## Premises: an electron, a hole and their attraction

An electron with isotropic effective mass $m_e$ and charge $-e$ and a hole with isotropic effective mass $m_h$ and charge $+e$ move in a crystal. Four premises define the model of the Wannier exciton:

- both bands are parabolic, so the kinetic energies are quadratic in the momenta;
- the attraction is a Coulomb potential divided by a constant $\kappa$, the static dielectric constant;
- exchange between electron and hole is left out of the model;
- energies are counted from the state in which electron and hole are at their band edges and infinitely far apart.

The Hamiltonian of the pair is

$$H_{\rm pair}=\frac{\mathbf p_e^2}{2m_e}+\frac{\mathbf p_h^2}{2m_h}-\frac{e^2}{4\pi\varepsilon_0\kappa|\mathbf r_e-\mathbf r_h|}.$$

**Predict:** which single mass governs the motion of the electron relative to the hole?

Let $M=m_e+m_h$, $\mathbf r=\mathbf r_e-\mathbf r_h$ and $\mathbf R=(m_e\mathbf r_e+m_h\mathbf r_h)/M$. The chain rule gives the momenta

$$\mathbf p_e=\frac{m_e}{M}\mathbf P+\mathbf p,\qquad \mathbf p_h=\frac{m_h}{M}\mathbf P-\mathbf p,$$

where $\mathbf P$ belongs to $\mathbf R$ and $\mathbf p$ to $\mathbf r$. In the sum of the kinetic energies the cross terms are $+\mathbf P\cdot\mathbf p/M$ and $-\mathbf P\cdot\mathbf p/M$, and they cancel. What remains is

$$\frac{\mathbf P^2}{2M}+\frac{\mathbf p^2}{2\mu},\qquad \frac1\mu=\frac1{m_e}+\frac1{m_h}.$$

The answer is the reduced mass $\mu$. For a pair with $\mathbf P=0$ the relative motion has the Hamiltonian

$$H=-\frac{\hbar^2}{2\mu}\nabla^2-\frac{Ze^2}{4\pi\varepsilon_0\kappa r},\qquad Z=1.$$

The factor $Z>0$ is kept general below. With $\kappa=1$ the same operator describes one electron bound to a point nucleus of charge $Ze$, so one derivation covers both systems.

## Removing the constants

**Predict:** can a choice of length unit remove $\mu$ and $\kappa$ from the problem?

Write $\mathbf r=b\,\boldsymbol\rho$ with a length $b$. The kinetic term acquires the factor $\hbar^2/(\mu b^2)$ and the potential term the factor $e^2/(4\pi\varepsilon_0\kappa b)$. Both factors equal the same energy $W$ if

$$b=\frac{4\pi\varepsilon_0\kappa\hbar^2}{\mu e^2},\qquad W=\frac{\hbar^2}{\mu b^2}=\frac{e^2}{4\pi\varepsilon_0\kappa b}.$$

Then

$$\frac{H}{W}=-\frac12\nabla_\rho^2-\frac Z\rho .$$

So the answer is yes: $\mu$ and $\kappa$ enter through $b$ and $W$. For $\kappa=1$ and $\mu$ equal to the free-electron mass, $b$ is the bohr and $W$ the hartree. From here on lengths are in units of $b$ and energies in units of $W$.

## The energy functional and its lower bound

Trial functions $\psi$ are nonzero, continuous, and smooth except possibly at the origin. Their gradient is bounded near the origin, and $\psi$ and $\nabla\psi$ fall off at least exponentially at large $\rho$. The mean energy of such a function is

$$E[\psi]=\frac{\int\psi^*\left(-\tfrac12\nabla^2-\tfrac Z\rho\right)\psi\,d^3\rho}{\int|\psi|^2d^3\rho}
=\frac{\int\left(\tfrac12|\nabla\psi|^2-\tfrac Z\rho|\psi|^2\right)d^3\rho}{\int|\psi|^2d^3\rho}.$$

The second form follows by integration by parts. The surface term on a small sphere around the origin vanishes with the area of the sphere, and the one on a large sphere vanishes by the exponential decay.

**Predict:** the potential is unbounded below at the origin. What could stop $E[\psi]$ from falling without limit?

Consider an integral that cannot be negative, with $\hat{\boldsymbol\rho}$ the radial unit vector:

$$0\le\int|\nabla\psi+Z\hat{\boldsymbol\rho}\,\psi|^2d^3\rho
=\int\left(|\nabla\psi|^2+Z\hat{\boldsymbol\rho}\cdot\nabla|\psi|^2+Z^2|\psi|^2\right)d^3\rho .$$

Integrate the middle term by parts. The surface terms vanish as before, and $\nabla\cdot\hat{\boldsymbol\rho}=2/\rho$, so

$$\int\hat{\boldsymbol\rho}\cdot\nabla|\psi|^2d^3\rho=-\int\frac2\rho|\psi|^2d^3\rho .$$

The right side of the inequality is therefore $2E[\psi]+Z^2$ times the norm integral. Division by twice the norm integral gives

$$E[\psi]+\frac{Z^2}{2}=\frac{\int|\nabla\psi+Z\hat{\boldsymbol\rho}\,\psi|^2d^3\rho}{2\int|\psi|^2d^3\rho}\ \ge 0 .$$

The gradient term supplies the lower bound $-Z^2/2$. This is the variational principle for the hydrogenic Hamiltonian, in a form that also displays the excess energy of a trial function.

**Predict:** which function has no excess?

Equality requires $\nabla\psi=-Z\hat{\boldsymbol\rho}\,\psi$ away from the origin. This is equivalent to $\nabla(e^{Z\rho}\psi)=0$, hence $\psi=Ce^{-Z\rho}$. This function is an eigenfunction, because

$$\nabla^2e^{-Z\rho}=\left(Z^2-\frac{2Z}{\rho}\right)e^{-Z\rho}
\quad\Rightarrow\quad
\left(-\frac12\nabla^2-\frac Z\rho\right)e^{-Z\rho}=-\frac{Z^2}{2}e^{-Z\rho}.$$

The ground-state energy is thus $E_0=-Z^2/2$. A Gaussian is not of the form $Ce^{-Z\rho}$, so its mean energy lies strictly above $E_0$ for every width.

## The Gaussian trial function

Take

$$\psi_\alpha=e^{-\alpha\rho^2},\qquad \alpha>0 .$$

**Predict:** how do the kinetic and potential energies scale with $\alpha$?

The width of $\psi_\alpha$ is proportional to $\alpha^{-1/2}$. The kinetic energy contains two derivatives and scales as $\alpha$, while the mean of $1/\rho$ scales as $\alpha^{1/2}$. The integrals supply the coefficients.

Set $c=2\alpha$, since $|\psi_\alpha|^2=e^{-c\rho^2}$, and define $J_n=\int_0^\infty\rho^ne^{-c\rho^2}d\rho$. Start from $J_0=\tfrac12\sqrt{\pi/c}$ and $J_1=1/(2c)$. Each derivative $-d/dc$ raises $n$ by two:

$$J_2=\frac{\sqrt\pi}{4c^{3/2}},\qquad J_3=\frac1{2c^2},\qquad J_4=\frac{3\sqrt\pi}{8c^{5/2}} .$$

The volume element is $4\pi\rho^2d\rho$, and the factor $4\pi$ cancels in mean values. Hence

$$\left\langle\frac1\rho\right\rangle=\frac{J_1}{J_2}=2\sqrt{\frac{2\alpha}{\pi}},\qquad
\langle\rho\rangle=\frac{J_3}{J_2}=\sqrt{\frac{2}{\pi\alpha}},\qquad
\langle\rho^2\rangle=\frac{J_4}{J_2}=\frac{3}{4\alpha}.$$

The gradient is $\nabla\psi_\alpha=-2\alpha\rho\,\hat{\boldsymbol\rho}\,\psi_\alpha$. The mean kinetic energy is therefore

$$\langle T\rangle=\frac12\,4\alpha^2\langle\rho^2\rangle=\frac{3\alpha}{2}.$$

Adding the potential energy $\langle V\rangle=-Z\langle1/\rho\rangle$ gives

$$E(\alpha)=\frac{3\alpha}{2}-2Z\sqrt{\frac{2\alpha}{\pi}} .$$

The excess formula offers a second route. With $\nabla\psi_\alpha+Z\hat{\boldsymbol\rho}\,\psi_\alpha=(Z-2\alpha\rho)\hat{\boldsymbol\rho}\,\psi_\alpha$ it reads

$$E(\alpha)+\frac{Z^2}{2}=\frac12\left\langle(Z-2\alpha\rho)^2\right\rangle
=\frac{Z^2}{2}-2\alpha Z\langle\rho\rangle+2\alpha^2\langle\rho^2\rangle .$$

Inserting $\langle\rho\rangle$ and $\langle\rho^2\rangle$ reproduces the same $E(\alpha)$.

## The best width

**Predict:** in which variable is $E$ a parabola?

With $s=\sqrt\alpha$ the energy is quadratic in $s$. Completing the square gives

$$E=\frac32(s-s_0)^2-\frac32s_0^2,\qquad s_0=\frac{2Z}{3}\sqrt{\frac2\pi}.$$

The linear term checks: $3s_0s=2Z\sqrt{2/\pi}\,s$. Since $s_0>0$ is an allowed value, the square vanishes there and the minimum over all widths is

$$\boxed{\alpha_0=s_0^2=\frac{8Z^2}{9\pi},\qquad E_G=-\frac32s_0^2=-\frac{4Z^2}{3\pi}}$$

The coefficient of $Z^2$ in $E_G$ is −0.4244, compared with $-1/2$ for the ground state. The relative excess is

$$\frac{E_G-E_0}{|E_0|}=1-\frac{8}{3\pi},$$

which is 15.1 percent. It contains neither $Z$ nor $\mu$ nor $\kappa$.

## What the minimum says about the size of the pair

**Predict:** the Gaussian misses part of the binding energy. Does it also miss the mean separation?

Since $\langle T\rangle\propto\alpha$ and $\langle V\rangle\propto\alpha^{1/2}$, the condition $dE/d\alpha=0$ reads $\langle T\rangle+\tfrac12\langle V\rangle=0$. At the minimum this yields

$$\langle T\rangle=\frac{4Z^2}{3\pi},\qquad \langle V\rangle=-\frac{8Z^2}{3\pi}.$$

The integrals above also give $\langle1/\rho\rangle=2\alpha\langle\rho\rangle$. Insert this and $\langle T\rangle=3\alpha/2$ into $2\langle T\rangle=Z\langle1/\rho\rangle$:

$$3\alpha=2\alpha Z\langle\rho\rangle\quad\Rightarrow\quad\langle\rho\rangle=\frac{3}{2Z}.$$

The mean square separation at the minimum is $\langle\rho^2\rangle=3/(4\alpha_0)=27\pi/(32Z^2)$. The values for the ground state are needed for comparison, and the next trial function provides them.

## The exponential trial function

Now take $\phi_k=e^{-k\rho}$ with $k>0$.

**Predict:** what value of $k$ will the minimisation select?

The integrals follow from $\int_0^\infty\rho^ne^{-2k\rho}d\rho=n!/(2k)^{n+1}$. They give

$$\left\langle\frac1\rho\right\rangle=k,\qquad\langle\rho\rangle=\frac{3}{2k},\qquad\langle\rho^2\rangle=\frac{3}{k^2}.$$

Because $|\nabla\phi_k|^2=k^2|\phi_k|^2$, the kinetic energy is $k^2/2$. Thus

$$E(k)=\frac{k^2}{2}-Zk=\frac12(k-Z)^2-\frac{Z^2}{2}.$$

The minimum lies at $k=Z$ with energy $-Z^2/2$. The family contains the ground state, and the minimisation finds it.

The ground state therefore has $\langle\rho\rangle=3/(2Z)$, equal to the mean separation of the optimised Gaussian. The mean square separations differ: their ratio, Gaussian to exponential, is $9\pi/32$, or 0.884. Agreement in one mean value does not make the wave functions or the energies equal.

The mean energy $E$ of each trial function is plotted against its mean separation $\langle\rho\rangle$, which varies with the width, for $Z=1$. Both curves have their minimum at $\langle\rho\rangle=3/2$, but only the exponential reaches $E_0$ there, while the Gaussian stays above it.

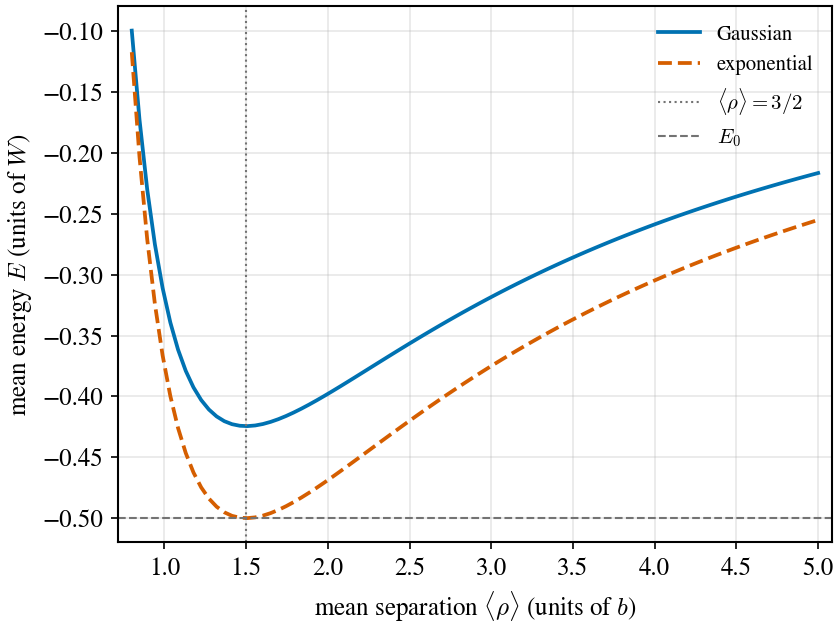

## Where the excess energy comes from

**Predict:** at what separation does the Gaussian have the correct logarithmic slope?

The ground state has $d\ln\psi/d\rho=-Z$ at every $\rho>0$. The Gaussian has $-2\alpha\rho$. The two slopes agree on the sphere

$$\rho_c=\frac{Z}{2\alpha_0}=\frac{9\pi}{16Z}.$$

Inside it the Gaussian is too flat, and outside it too steep. Both regions contribute positively to $\tfrac12\langle(Z-2\alpha_0\rho)^2\rangle$. The inner region supplies 74.4 percent of this excess and the outer region the other 25.6 percent. The substitution $x=Z\rho$ removes $Z$ from the ratio of the two contributions, so these shares hold for every $Z>0$.

## Numerical illustration: a model exciton with the dielectric constant of CdTe

The static dielectric constant of zinc-blende CdTe is $\kappa=$ 10.2 at 300 K (compiled value, Rakita 2019). The reduced mass is assumed to be 0.09 free-electron masses, and $Z=1$. The results belong to this model pair.

**Predict:** will the smaller mass and the larger dielectric constant make the pair larger or smaller than a hydrogen atom?

The length $b$ is proportional to $\kappa/\mu$, so both changes enlarge it. The scales are

$$b=\frac{4\pi\varepsilon_0\kappa\hbar^2}{\mu e^2},\qquad W=\frac{\hbar^2}{\mu b^2},$$

with the values $b=$ 6.00 nm and $W=$ 23.5 meV. Multiplying the dimensionless results by these scales gives:

| Quantity | Optimised Gaussian | Ground state |
|---|---:|---:|
| Total energy (meV) | −9.99 | −11.8 |
| Kinetic energy (meV) | 9.99 | 11.8 |
| Potential energy (meV) | −20.0 | −23.5 |
| Mean separation (nm) | 9.00 | 9.00 |
| Root-mean-square separation (nm) | 9.76 | 10.4 |

The binding energy is minus the total energy. The Gaussian gives 9.99 meV, a lower bound on the model's binding energy of 11.8 meV. The difference of 1.78 meV is the energy cost of the Gaussian shape at its best width.